\section*{Appendix: The flat bend plane in the bent-to-linear crossover}

\subsection*{Result and premise}

A triatomic transition state whose bend potential has a low maximum at the linear geometry and a ring of minima around it is quasi-linear. Let $\rho$ be the radial coordinate of the doubly degenerate bend, $\rho_0$ the ring radius, $V_0$ the height of the linear geometry above the ring, and
\begin{equation}
V(\rho)=V_0\left(1-\frac{\rho^2}{\rho_0^2}\right)^2,\qquad a=\frac{V_0}{k_{\mathrm B}T}.
\label{eq:pot}
\end{equation}
With $u=\rho^2/\rho_0^2$, the classical configuration integral over the bend plane is
\begin{equation}
\int e^{-V/k_{\mathrm B}T}\,d^2\rho
=\pi\rho_0^2\int_0^\infty e^{-a(1-u)^2}du
=\frac{\pi\rho_0^2}{2}\sqrt{\frac{\pi}{a}}\left[1+\operatorname{erf}\sqrt a\right].
\label{eq:flat}
\end{equation}
The bent rigid-rotor harmonic treatment keeps the quadratic term $4V_0(\rho-\rho_0)^2/\rho_0^2$ and freezes the circumference at $2\pi\rho_0$. It gives $\pi\rho_0^2\sqrt{\pi/a}$, which exceeds Eq.~(\ref{eq:flat}) by the factor
\begin{equation}
C_0(a)=\frac{2}{1+\operatorname{erf}\sqrt a}.
\label{eq:c0}
\end{equation}
This factor runs from 1 for $a\to\infty$ to 2 for $a\to0$.

The assumption examined here is the area element $d^2\rho=2\pi\rho\,d\rho$ in Eq.~(\ref{eq:flat}). It treats the bend as motion in an infinite flat plane. The bend is a rotation of one bond against another, so its configurations cover a sphere. The classical treatment and the quartic form of the potential are kept.

\subsection*{Where the area element enters}

Label the atoms F--H--H$'$. Let $\mathbf r_1$ point from the middle atom H to F and $\mathbf r_2$ from H to H$'$. The change from the three atomic positions to the position of H, $\mathbf r_1$ and $\mathbf r_2$ has unit Jacobian. Let $\theta$ be the angle between $\mathbf r_2$ and $-\mathbf r_1$, so that $\theta=0$ is the collinear geometry. With $-\mathbf r_1$ as the polar axis,
\begin{equation}
d^3r_2=r_2^2\,dr_2\,\sin\theta\,d\theta\,d\varphi .
\label{eq:jac}
\end{equation}

Take the dividing surface $r_1=r_1^\ddagger$. The velocity $\dot r_1$ is the component of the relative velocity of F and H along their bond. At thermal equilibrium it is Gaussian with variance $k_{\mathrm B}T/\mu$, where $\mu$ is the reduced mass of F and H. The mean of its positive part is
\begin{equation}
\langle \dot r_1\,\Theta(\dot r_1)\rangle=\sqrt{\frac{k_{\mathrm B}T}{2\pi\mu}} ,
\label{eq:flux}
\end{equation}
with $\Theta$ the unit step function. This mean does not depend on $\theta$, so the momenta add no angular weight.

Let the potential on the dividing surface be a function of $r_2$ plus the bend potential $V_0(1-\theta^2/\theta_0^2)^2$. The transition-state rate is then proportional to the angular factor
\begin{equation}
J=2\pi\int_0^\pi \sin\theta\;
\exp\!\left[-a\left(1-\frac{\theta^2}{\theta_0^2}\right)^2\right]d\theta ,
\label{eq:J}
\end{equation}
and the remaining factors do not contain $\theta_0$ or $V_0$.

The flat plane is recovered by setting $\rho=\ell\theta$ with a constant length $\ell$, replacing $\sin\theta$ by $\theta$, and moving the upper limit from $\pi$ to infinity. Equation~(\ref{eq:J}) then becomes
\begin{equation}
J_0=\frac{\pi\theta_0^2}{2}\sqrt{\frac{\pi}{a}}\left[1+\operatorname{erf}\sqrt a\right],
\label{eq:J0}
\end{equation}
which is Eq.~(\ref{eq:flat}) divided by $\ell^2$.

The bent harmonic reference on the same dividing surface freezes $\sin\theta$ at $\sin\theta_0$ and keeps the quadratic potential:
\begin{equation}
J_{\mathrm b}=2\pi\sin\theta_0\int_{-\infty}^{\infty}e^{-4ax^2/\theta_0^2}dx
=\pi\theta_0\sin\theta_0\sqrt{\frac{\pi}{a}} .
\label{eq:Jb}
\end{equation}
The quantity to be corrected is the overestimation factor $C=J_{\mathrm b}/J$. Both its numerator and its denominator change when the plane is replaced by the sphere.

\subsection*{First correction}

Expand in $\theta_0^2$ at fixed $a$. For $\theta\ge0$,
\begin{equation}
\left|\sin\theta-\theta+\frac{\theta^3}{6}-\frac{\theta^5}{120}\right|\le\frac{\theta^7}{5040}.
\label{eq:sine}
\end{equation}
The part of the integral beyond $\theta=\pi$ vanishes faster than any power of $\theta_0$, because its Boltzmann weight is at most $\exp[-a(\pi^2/\theta_0^2-1)^2]$ at the lower end and falls from there. With $u=\theta^2/\theta_0^2$ and averages taken over the weight $e^{-a(1-u)^2}$ on $u\ge0$,
\begin{equation}
\frac{J}{J_0}=1-\frac{\theta_0^2}{6}\langle u\rangle
+\frac{\theta_0^4}{120}\langle u^2\rangle+O(\theta_0^6).
\label{eq:Jexp}
\end{equation}

The first moment follows from a total derivative:
\begin{equation}
\int_0^\infty (u-1)e^{-a(u-1)^2}du=\frac{e^{-a}}{2a}.
\label{eq:moment}
\end{equation}
Division by the normalisation $\tfrac12\sqrt{\pi/a}\,[1+\operatorname{erf}\sqrt a]$ gives
\begin{equation}
\langle u\rangle=1+\delta(a),\qquad
\delta(a)=\frac{e^{-a}}{\sqrt{\pi a}\,[1+\operatorname{erf}\sqrt a]} .
\label{eq:delta}
\end{equation}
Here $\delta$ measures how far the thermal mean of $\theta^2$ lies outside the ring. It is positive because the weight is symmetric about $u=1$ except for the part cut off at $u<0$.

The bent reference changes by
\begin{equation}
\frac{\sin\theta_0}{\theta_0}=1-\frac{\theta_0^2}{6}+\frac{\theta_0^4}{120}+O(\theta_0^6).
\label{eq:bentexp}
\end{equation}
In the quotient of Eqs.~(\ref{eq:bentexp}) and (\ref{eq:Jexp}) the common term $-\theta_0^2/6$ cancels at first order, and
\begin{equation}
C=\frac{2}{1+\operatorname{erf}\sqrt a}
\left[1+\frac{\theta_0^2}{6}\,\delta(a)+O(\theta_0^4)\right].
\label{eq:main}
\end{equation}
This is the first correction. It is positive: the sphere has less area at large $\theta$ than the plane, and the anharmonic integral reaches further out than the ring on which the bent reference is evaluated.

\subsection*{Next order and the two temperature limits}

Integration by parts gives $\langle u(u-1)\rangle=1/(2a)$, hence $\langle u^2\rangle=1+\delta+1/(2a)$. The term of order $\theta_0^4$ in the bracket of Eq.~(\ref{eq:main}) is $c_2\theta_0^4$ with
\begin{equation}
c_2=\frac{\delta(1+\delta)}{36}-\frac{1}{120}\left(\delta+\frac{1}{2a}\right).
\label{eq:c2}
\end{equation}

At low temperature $\delta$ vanishes as $e^{-a}/(2\sqrt{\pi a})$, whereas $c_2$ tends to $-1/(240a)$. At fixed $\theta_0$ and large $a$ the second-order term therefore outweighs the first, and the correction changes sign. For $a=6$ and an assumed ring angle $\theta_0=$ 1.0 rad, quadrature of Eq.~(\ref{eq:J}) gives $C/C_0=$ 0.99929, below 1. Both terms vanish for $a\to\infty$, so the limit $C\to1$ is kept.

At high temperature $\delta$ grows as $1/\sqrt{\pi a}$, and the expansion ceases to be ordered. The integral itself has a simple limit. When $k_{\mathrm B}T$ is large compared with the highest value of the bend potential, $V_0(\pi^2/\theta_0^2-1)^2$, the Boltzmann factor tends to 1 over the whole sphere and $J\to4\pi$. Then
\begin{equation}
C\to\frac{\theta_0\sin\theta_0}{4}\sqrt{\frac{\pi}{a}} ,
\label{eq:highT}
\end{equation}
which increases as $\sqrt T$. The limiting value 2 of Eq.~(\ref{eq:c0}) thus belongs to the infinite plane. On the sphere the overestimation has no upper bound within this model.

\subsection*{Size for a model F + H$_2$ saddle}

Consider a model saddle of the F + H$_2$ kind with an assumed $V_0=$ 1.5 kJ/mol between the bent and the collinear geometry and the assumed ring angle used above. For a molar energy, $a=V_0/RT$. Table~\ref{tab:size} lists the flat-plane factor, the bracket of Eq.~(\ref{eq:main}) through first order, and the ratio $C/C_0$ from quadrature of Eq.~(\ref{eq:J}).

\begin{table}[h]
\caption{Correction to the overestimation factor for the model saddle.}
\label{tab:size}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $a$ & $C_0$ & $1+\theta_0^2\delta/6$ & $C/C_0$, quadrature\\
\hline
200 & 0.902 & 1.098 & 1.022 & 1.020\\
300 & 0.601 & 1.158 & 1.038 & 1.037\\
500 & 0.361 & 1.247 & 1.068 & 1.069\\
1000 & 0.180 & 1.377 & 1.127 & 1.135\\
\hline
\end{tabular}
\end{table}

The first-order bracket agrees with quadrature to within 1 percent at all four temperatures. At 300 K the flat plane gives an overestimation factor of 1.158, and the sphere raises it to 1.201. Adding $c_2\theta_0^4$ changes the bracket from 1.0385 to 1.0375.

The first correction depends on the two assumed parameters in different ways. It is proportional to $\theta_0^2$ at fixed $a$. Its dependence on $V_0$ enters through $\delta$: at 300 K the term $\theta_0^2\delta/6$ is 0.0457 for an assumed $V_0$ of 1.3 kJ/mol and 0.0355 for an assumed 1.6 kJ/mol.

The effect on the rate itself is larger than the effect on $C$, because the cancellation that leads to Eq.~(\ref{eq:main}) is absent. At 300 K Eq.~(\ref{eq:Jexp}) gives $J/J_0=$ 0.795 through first order, and quadrature gives 0.811. A rate computed with the anharmonic flat-plane integral must be multiplied by the latter number. A rate computed with the bent harmonic reference of Eq.~(\ref{eq:Jb}), which already contains $\sin\theta_0$, must be divided by $C$.

The energy scale that governs Eq.~(\ref{eq:highT}) corresponds to a temperature $V_0(\pi^2/\theta_0^2-1)^2/R$ of 1.42 × 10⁴ K for this model. The temperatures in the table lie below it.

The flat-plane factor $C_0$ is compared in the figure with the factor $C$ on the sphere, from quadrature of Eq.~(\ref{eq:J}), and with the limit of Eq.~(\ref{eq:highT}), as functions of temperature at fixed $V_0=$ 1.5 kJ/mol and $\theta_0=$ 1.0 rad. The two factors lie close together at the low-temperature end, but $C_0$ levels off below 2 while $C$ continues to rise. Beyond the marked temperature scale $C$ closes in on its high-temperature limit from above.

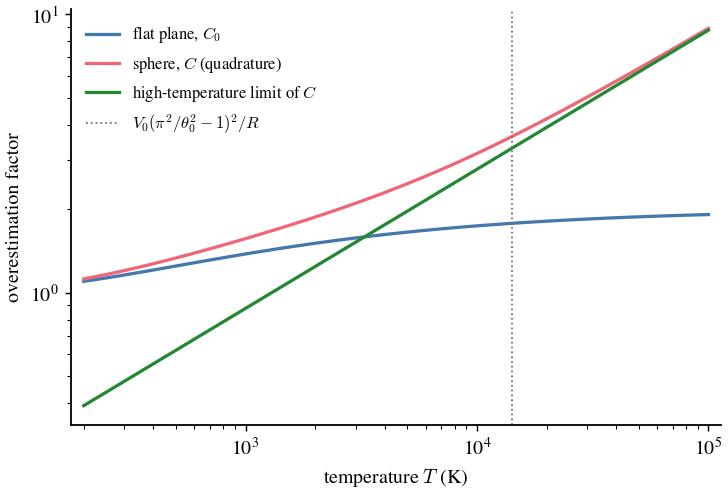

\subsection*{Dependence on the bend variable}

The correction in Eq.~(\ref{eq:main}) presupposes that the potential is quartic in the angle $\theta$. Define instead the chord $\chi=2\sin(\theta/2)$ and $\chi_0=2\sin(\theta_0/2)$. Since
\begin{equation}
\chi\,d\chi=\sin\theta\,d\theta ,
\label{eq:chord}
\end{equation}
the sphere maps onto a flat disk of radius 2 with its area preserved. For the potential $V_0(1-\chi^2/\chi_0^2)^2$, which has the same ring angle and the same height at $\theta=0$, the angular factor is
\begin{equation}
J_\chi=\frac{\pi\chi_0^2}{2}\sqrt{\frac{\pi}{a}}
\left[\operatorname{erf}\sqrt a+\operatorname{erf}\!\left(\sqrt a\left(\frac{4}{\chi_0^2}-1\right)\right)\right].
\label{eq:Jchi}
\end{equation}
The bent harmonic reference becomes $\pi\chi_0^2\sqrt{\pi/a}$, so that
\begin{equation}
C_\chi=\frac{2}{\operatorname{erf}\sqrt a+\operatorname{erf}\!\left[\sqrt a\,(4/\chi_0^2-1)\right]} .
\label{eq:Cchi}
\end{equation}
At fixed $a$ this differs from $C_0$ by a term smaller than any power of $\chi_0$. The power-series correction has vanished, and what remains is the finite size of the disk.

For the model saddle at 300 K, $C_\chi/C_0$ is 1.0001, compared with 1.0372 for the potential quartic in $\theta$. The two potentials agree in $V_0$ and $\theta_0$ and differ in shape away from these two points. The first correction is therefore fixed by the area element and the bend variable together: Eq.~(\ref{eq:main}) applies when $V$ is quartic in the angle, and Eq.~(\ref{eq:Cchi}) when it is quartic in the chord.